A cubic crystal is to carry a compressive load of 1.1 GPa. Without load, its three zone-centre optical phonons share one frequency; the load splits them. The lowest of the three, drawn in black, is the one you will measure, either as a load gauge or as a fixed frequency mark. The curves come from a model linear in strain, with constants close to those of germanium. You may choose the direction of the load within the (001) plane.

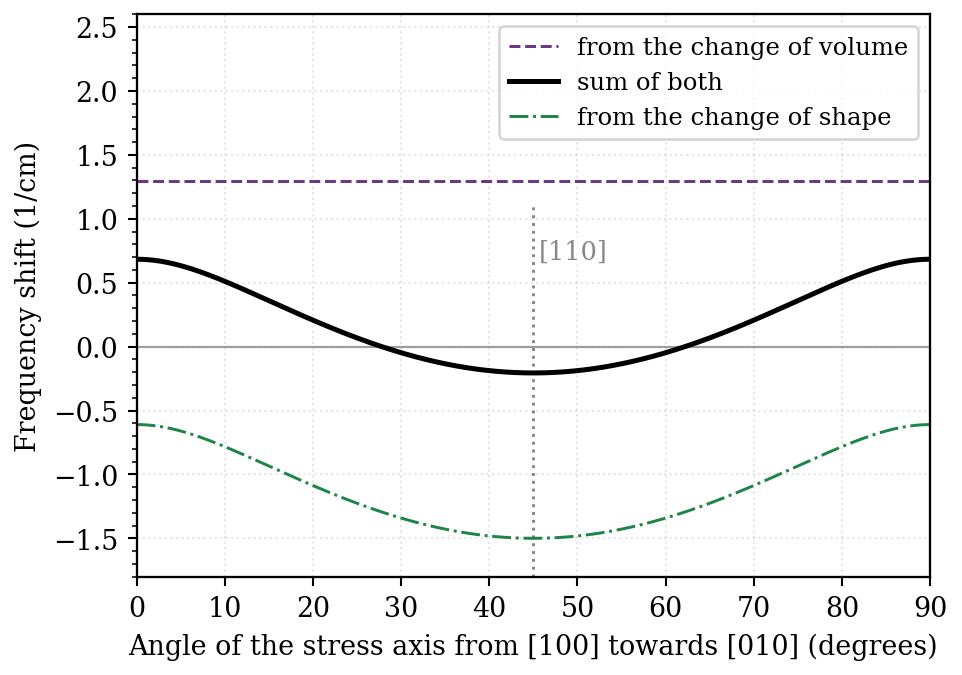

**1. Which load axis makes this lowest mode a gauge that responds strongly and forgives small alignment errors?**

[100] or its equivalent, [010]. At both ends the black curve is farthest from zero and also flat, so a small tilt hardly changes the reading. Divide the height there by 1.1 GPa and you get a sensitivity of about 0.6 cm⁻¹ per GPa.

**2. Which axis suits a frequency mark that should ignore the load? Must you realign when the load doubles?**

Use either point where the black curve meets the zero line; the two are mirror images about [110]. There the lowering by the change of shape exactly cancels the rise from the change of volume. Both parts are proportional to stress, so doubling the load doubles both and leaves the angle where it was. Even a pull instead of a push keeps this mode in place, though it then becomes the highest of the three, because the other two move down instead of up.

**3. The mark may drift by at most 0.05 cm⁻¹. How well must the axis be aligned?**

Between 20° and 30° the black curve falls from about 0.20 to −0.05 cm⁻¹, a slope of roughly 0.025 cm⁻¹ per degree. The tolerance is therefore

$$\frac{0.05}{0.025} \approx 2^\circ$$

to either side. At twice the load the slope doubles too, and only about 1° remains. The right angle doesn't depend on the load, but the care needed to set it does.

**4. You may now change the material. Which property would you adjust to make the mark more tolerant, and by how much?**

Move the zero to the bottom of the curve, where the slope vanishes. At [110] the shape part is −1.5 cm⁻¹, while the volume part supplies only 1.3 cm⁻¹. With the elastic constants and the response to shape unchanged, look for a mode Grüneisen parameter (the relative rise in frequency per relative loss of volume) larger by

$$\frac{1.5}{1.3} \approx 1.15,$$

that is, about 1.0 instead of 0.88. This lifts the whole black curve until it just touches zero at [110].

The gain follows from the curvature. Going 15° away from [110] raises the curve by about 0.16 cm⁻¹. Treating the bottom as a parabola, a drift of 0.05 cm⁻¹ is reached at

$$15^\circ\sqrt{\frac{0.05}{0.16}} \approx 8^\circ,$$

four times the earlier tolerance at the same load.

Time and hardware: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
